# Spin mixing at a Bragg plane

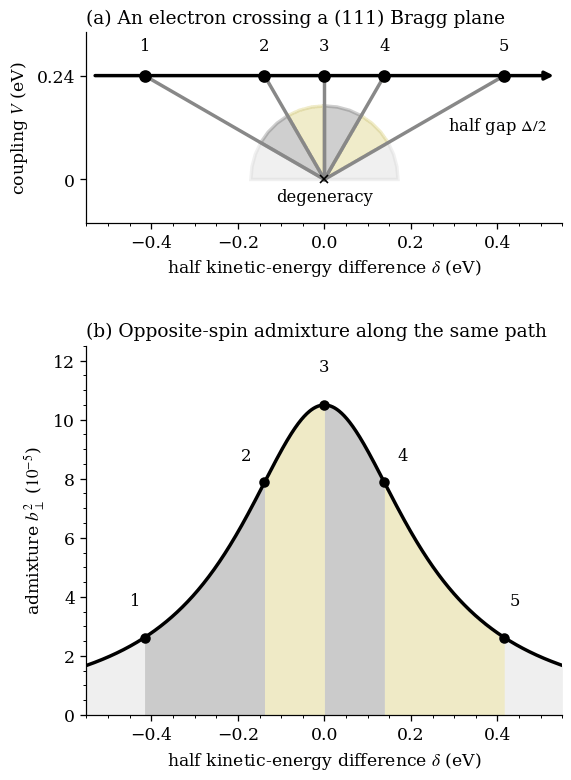

In a crystal with inversion symmetry, spin-orbit coupling gives a nominally spin-up Bloch state a small spin-down component. The weight of this component, the admixture $b_\perp^2$, allows scattering that does not itself act on spin to relax spin polarization (the Elliott–Yafet mechanism). The example follows an electron through one isolated (111) Bragg plane in a two-wave model with parameters roughly resembling aluminium. The spin axis is chosen perpendicular to the direction along which spin is conserved.

The electron's wave vector moves along the plane's normal, from stop 1 to stop 5. Half the kinetic-energy difference between the two plane waves, $\delta$, changes linearly with distance from the Bragg plane, while their lattice coupling $V$ stays fixed. In panel (a), the length of the ray from the cross to the electron is therefore half the band gap, $\Delta/2=\sqrt{\delta^2+V^2}$. With $L$ denoting the spin-orbit coupling between the waves, and $L\ll V$,

$$b_\perp^2\simeq\frac{L^2}{\Delta^2}.$$

Ray 5 is twice as long as ray 3; the heights of the corresponding points in panel (b) show the effect of doubling the gap. The height of point 3 also fixes the spin-orbit coupling: $L\simeq2V\sqrt{b_\perp^2}\approx4.9$ meV, about one-fiftieth of $V$.

The rays also measure the admixture accumulated along the path. If $\theta$ is a ray's angle from the vertical, then $\delta=V\tan\theta$ and

$$b_\perp^2\,d\delta\simeq\frac{L^2}{4V}\,d\theta.$$

Equal angles in (a) thus correspond to equal areas in (b). The stops are spaced by 30°, so the tall strip between 3 and 4 has the same area as the lower strip between 4 and 5. The ratio of their widths on the horizontal axis is the inverse ratio of their mean admixtures.

Suppose a weak, steady force moves the electron at a constant rate, without scattering or a jump to the other band. Equal areas then mean equal contributions to the time-integrated admixture. The complete passage turns the ray through 180°, or six sectors. Four lie between stops 1 and 5, leaving one third of the total for the two tails, which continue beyond the frame of (b).

A weaker lattice coupling would lower the electron's track towards the cross. The ray would still turn through 180°, but each degree would count for more, because the total area is $\pi L^2/4V$. Halving $V$ at fixed $L$ halves the width of the peak and quadruples its height, doubling the accumulated admixture. Narrow spin "hot spots" can therefore carry much of a metal's average spin mixing, and a calculation that samples wave vectors too coarsely can miss them.